Why does the spin channel of an SCF iteration slow down near a Stoner instability?

I want to understand how a small starting moment dies away in a spin-polarised self-consistent-field (SCF) calculation with plain linear mixing, for a metal such as fcc Pt. How does the number of iterations depend on the Stoner parameter I and on the density of states at the Fermi level? If the Stoner criterion is met, can I still reach the nonmagnetic solution by damping harder? I would like to see this derived in two different ways, with the assumptions of each.

Answer

Let N be the density of states per spin at the Fermi level and a the mixing parameter. To linear order, a uniform moment evolves as

mₙ = [1 − a(1 − IN)]ⁿ m₀.

For IN < 1, define the Stoner factor S = 1/(1 − IN). When a ≪ S, reducing the moment by a factor e takes about S/a iterations. For IN > 1 a small moment grows for every a > 0, so harder damping does not help. The first derivation below counts electrons in shifted bands. The second finds the same result from the curvature of a free energy.

Model and conventions

Extensive quantities are per atom. Spins are collinear, and there is no spin–orbit coupling. The metal has a partly filled band of finite width, with density of states g(ε) per spin. The electron numbers ν↑ and ν↓ have the fixed sum 2ν₀, and the moment in Bohr magnetons is m = ν↑ − ν↓.

The exchange energy is −Im²/4, with a constant I > 0. Its derivatives with respect to ν↑ and ν↓ shift the up levels by −h and the down levels by +h, where h = Im/2. The exchange splitting is therefore Im.

Levels are filled with the Fermi function f(ε − μ) = 1/[1 + exp((ε − μ)/τ)], where τ = k_B T > 0. Let μ₀ be the chemical potential of the nonmagnetic state, write f₀ = f(ε − μ₀), and define

N = ∫ g(ε) f₀(1 − f₀)/τ dε.   (1)

The weight f₀(1 − f₀)/τ = −∂f₀/∂ε has unit area and narrows as τ → 0. In that limit N becomes g(E_F), provided g is continuous and positive at the Fermi energy E_F.

One SCF step takes an input moment m, shifts the levels, refills them up to a common chemical potential and returns an output moment M(m). Linear mixing is the rule

mₙ₊₁ = mₙ + a[M(mₙ) − mₙ],   a > 0,   (2)

so a smaller a means heavier damping. The eigenvalue λ of the mode is defined by m − M(m) = λm to first order in m. It belongs to 1 − J, where J is the Jacobian of the unmixed map at m = 0.

Derivation 1: count the electrons and linearise the map

The number of electrons of one spin in the unshifted band at chemical potential x is

G(x) = ∫ g(ε) f(ε − x) dε.

By (1), G′(μ₀) = N. Write N′ = G″(μ₀) and N″ = G‴(μ₀). Lowering a band by h fills it as much as raising its chemical potential by h, so the SCF step is the pair of equations

G(μ + h) + G(μ − h) = 2ν₀,   (3)

M = G(μ + h) − G(μ − h).   (4)

The left side of (3) increases strictly with μ and is unchanged by h → −h. It therefore fixes μ uniquely, as an even function of h. Then M is odd in h, and m = 0 is a fixed point for every I.

Put δ = μ − μ₀. Expanding (3) gives 2Nδ + N′h² = O(h⁴), so

δ = −N′h²/(2N) + O(h⁴).

The chemical potential does not move at first order. Expanding (4) gives

M = 2Nh + 2N′δh + N″h³/3 + O(h⁵).

Inserting δ and h = Im/2,

M(m) = INm − bm³ + O(m⁵),   b = (I³/8)(N′²/N − N″/3).   (5)

Hence J = IN and λ = 1 − IN. For small m with |b|m² ≪ |λ|, the linear term controls the residual M − m, and (2) becomes

mₙ₊₁ = r mₙ,   r = 1 − a(1 − IN),   mₙ = rⁿm₀.   (6)

There are three cases.

Below the threshold, IN < 1. Here r = 1 − a/S, and the moment decays for 0 < a < 2S. For a < S it keeps its sign, and the number of iterations per e-fold is

nₑ = −1/ln(1 − a/S).   (7)

For 0 < x < 1, integrating 1 < 1/(1 − t) < 1/(1 − x) over t from 0 to x gives x < −ln(1 − x) < x/(1 − x). With x = a/S this yields

S/a − 1 < nₑ < S/a.   (8)

So S/a is within one iteration of the count, and expanding the logarithm gives nₑ = S/a − 1/2 + O(a/S). At fixed a the count diverges as IN → 1, which is the critical slowing down. Also, since M − m = −m/S, the remaining error in the moment is S times the residual in magnitude.

The choice a = S would remove the linear error in one step. However, if the same a must also damp a second, decoupled mode with eigenvalue Λ > 0, then |1 − aΛ| < 1 requires a < 2/Λ. This forces S/a > SΛ/2.

Above the threshold, IN > 1. Now r = 1 + a(IN − 1) exceeds 1 for every a > 0. Any sufficiently small nonzero moment grows, so the nonmagnetic solution repels. If b > 0, (5) has magnetic fixed points with m² = (IN − 1)/b, to leading order in IN − 1. There 1 − M′(m) = 2(IN − 1) to the same order, so convergence is slow on this side of the threshold too.

At the threshold, IN = 1. For b > 0 and small m, the step is mₙ₊₁ = mₙ − abmₙ³ + O(mₙ⁵). Each step raises 1/m² by an amount that tends to 2ab as m → 0, so

1/mₙ² ≈ 1/m₀² + 2abn.   (9)

The exponential decay is replaced by a decay as 1/√n.

Derivation 2: treat mixing as descent on a free energy

This route uses none of (3) to (9). Take arbitrary occupations p↑(ε) and p↓(ε) between 0 and 1. Their band free energy, summed over the spins σ, is

B = Σσ ∫ g(ε) [ε pσ + τ pσ ln pσ + τ(1 − pσ) ln(1 − pσ)] dε.

Let K(m) be the minimum of B at fixed electron number and fixed moment m. The total free energy at that moment is

F(m) = K(m) − Im²/4.

First find the curvature of K. At m = 0 the minimum is at pσ = f₀. Write pσ = f₀ + δpσ, with ∫ g δp↑ dε = m/2 and ∫ g δp↓ dε = −m/2. The first derivative of the square bracket with respect to pσ is ε + τ ln[f₀/(1 − f₀)] = μ₀. The first-order changes of B are thus μ₀m/2 and −μ₀m/2, which cancel. The second derivative is τ/[f₀(1 − f₀)], so each spin costs C/2 at second order, where

C = ∫ g τ (δp)²/[f₀(1 − f₀)] dε.

The Cauchy–Schwarz inequality and definition (1) give

(m/2)² = (∫ g δp dε)² ≤ C N,

with equality when δp is proportional to f₀(1 − f₀). The least cost is therefore m²/(8N) per spin. Adding the two spins, and noting that spin reversal makes K even,

K(m) = K(0) + m²/(4N) + O(m⁴).

The two curvatures at the origin are

K″(0) = 1/(2N),   F″(0) = (1 − IN)/(2N).   (10)

The same argument about the minimum at another moment gives K″ = (1/N↑ + 1/N↓)/4, where N↑ and N↓ are (1) evaluated with the occupations of each spin. This is positive, so K is strictly convex.

Next express the SCF step through K. Fermi filling minimises the free energy of independent electrons in a given potential. The potential built from the input m adds the energy −Imy/2 to a state of moment y. The output M is therefore the value of y that minimises K(y) − Imy/2, and it satisfies

K′(M) = Im/2.

Subtract this from K′(m) and apply the mean value theorem:

F′(m) = K′(m) − K′(M) = K″(ξ)(m − M),

for some ξ between m and M. The mixing rule (2) becomes

mₙ₊₁ = mₙ − a F′(mₙ)/K″(ξₙ).   (11)

Linear mixing is thus gradient descent on F with the positive step length a/K″. As m → 0, both M and ξ tend to zero, and (10) gives

λ = F″(0)/K″(0) = 1 − IN.   (12)

Near the origin each step multiplies the moment by 1 − aλ, so mₙ = [1 − a(1 − IN)]ⁿm₀. For 0 < aλ ≪ 1, ln|m| falls by aλ per step to leading order, and an e-fold takes about 1/(aλ) = S/a steps.

Equation (12) also identifies S. An external field that adds the energy −ηm induces m = η/F″(0) = 2NSη in linear response, against 2Nη without exchange. The factor that enhances the spin susceptibility is the factor that lengthens the iteration: the step length is set by the band curvature K″, while the restoring force is set by the total curvature F″, which vanishes at IN = 1.

For IN > 1, F has a local maximum at m = 0. For small nonzero m, −F′(m) then has the sign of m, and (11) moves the moment outward for every a > 0. Damping changes the length of the step and leaves its direction unchanged.

This route also gives a statement beyond linear order. For an attainable input moment m, define

Φ(y) = K(y) − Imy/2 + Im²/4 = F(y) + I(y − m)²/4.

The function Φ is convex, has its minimum at y = M, and equals F(m) at y = m. For 0 < a ≤ 1 the mixed moment lies between m and M, where Φ ≤ F(m). Hence

F(mₙ₊₁) ≤ F(mₙ) − I(mₙ₊₁ − mₙ)²/4.   (13)

The free energy cannot rise. When IN > 1, a small nonzero starting moment already has F(m₀) < F(0), so for these values of a no later iterates can converge to the nonmagnetic solution.

Numbers for a model metal

All band parameters and values of I here are assumed, so the results describe a model d-band metal and are not values for Pt. Take a rectangular band with D = 5 states per spin and width W = 5 eV. Its upper edge ε₂ lies 0.3 eV above μ₀, its lower edge is ε₁ = ε₂ − W, and τ = 0.1 eV. Then

G(x) = (Dτ/W) ln[(1 + exp((x − ε₁)/τ))/(1 + exp((x − ε₂)/τ))],

and N = G′(μ₀) = 0.9526 states per eV per spin. With a = 0.2, equation (7) gives:

I = 0.5 eV:  IN = 0.476,  S = 1.9,  S/a = 9.5,  nₑ = 9.0

I = 0.9 eV:  IN = 0.857,  S = 7.0,  S/a = 35.0,  nₑ = 34.5

I = 1.0 eV:  IN = 0.953,  S = 21.1,  S/a = 105.4,  nₑ = 104.9

I = 1.04 eV:  IN = 0.991,  S = 107.3,  S/a = 536.3,  nₑ = 535.8

The threshold is I = 1/N = 1.050 eV, where b = 0.228. By (9), reducing the moment there from 0.01 to 0.001 takes about 1.1 × 10⁷ iterations.

At the assumed value I = 1.1 eV the product is IN = 1.048, and a small moment grows by a factor e every 1/ln r = 105 iterations. Lowering a to 0.02 stretches this to 1046 iterations, and the moment still grows.

Compared with $a$ = 0.2, the heavier damping $a$ = 0.02 needs about 10 times as many iterations per e-fold, yet both counts diverge at the same threshold, $I$ = 1.050 eV. The plot shows the count 1/|ln r| from the linear law (6) against I, with N held at 0.9526 states per eV per spin. To the left of the marked line a small moment decays and to the right it grows, so harder damping slows both processes without moving the boundary between them.

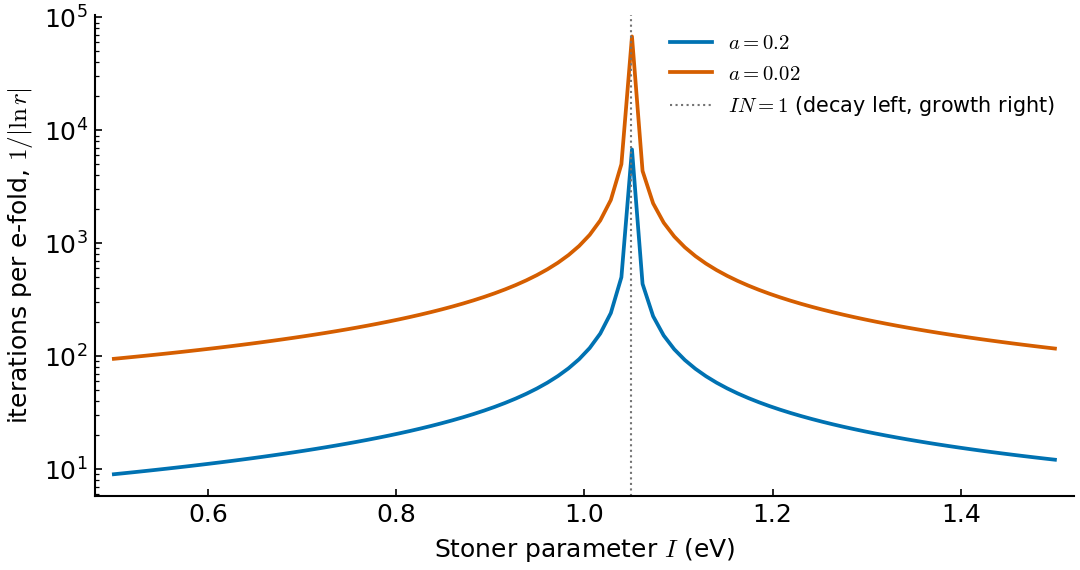

What each route assumes

Both routes use collinear spins, a fixed electron number, Fermi filling at τ > 0, a constant I, and linear mixing with a fixed a > 0. In both, the geometric law is the limit of small moment. N is the thermal average (1) for one spin; with a density of states N_tot for both spins, the product IN reads IN_tot/2.

Route 1 assumes that the bands shift rigidly, so that the single number m closes the map, and that G is smooth enough to expand, which τ > 0 ensures. It needs no minimum principle. It supplies the cubic coefficient b, and its statements about the magnetic fixed points and the decay at threshold require b > 0.

Route 2 assumes that the output minimises a free energy in the input potential, and that the band part K is smooth and strictly convex. The descent property (13) further requires I > 0 and 0 < a ≤ 1. The local repulsion holds for any a > 0.

Because route 2 rests on curvatures, it extends to a magnetisation that can change shape. Let x be a finite vector of magnetisation amplitudes, with band cost xᵀPx/2 and exchange energy −xᵀQx/2, where P and Q are real symmetric matrices and P is positive definite. Spin reversal forbids a term bilinear in x and the charge density, so the two channels decouple at linear order. Minimisation gives the output P⁻¹Qx, and the eigenvalues λ are those of P⁻¹(P − Q). By the Rayleigh–Ritz principle they are real, and the smallest is the minimum of xᵀ(P − Q)x/(xᵀPx).

Let u be the shape of unit total moment with the least band cost. Define N and I by uᵀPu = 1/(2N) and uᵀQu = I/2, which reproduces (10) along u. Using u as a trial vector gives

λ_min ≤ 1 − IN,

and equality requires u to be an eigenvector. With several spin modes, IN < 1 therefore means that the smallest eigenvalue is at most 1/S, and IN > 1 guarantees a direction in which the nonmagnetic solution repels for every positive a.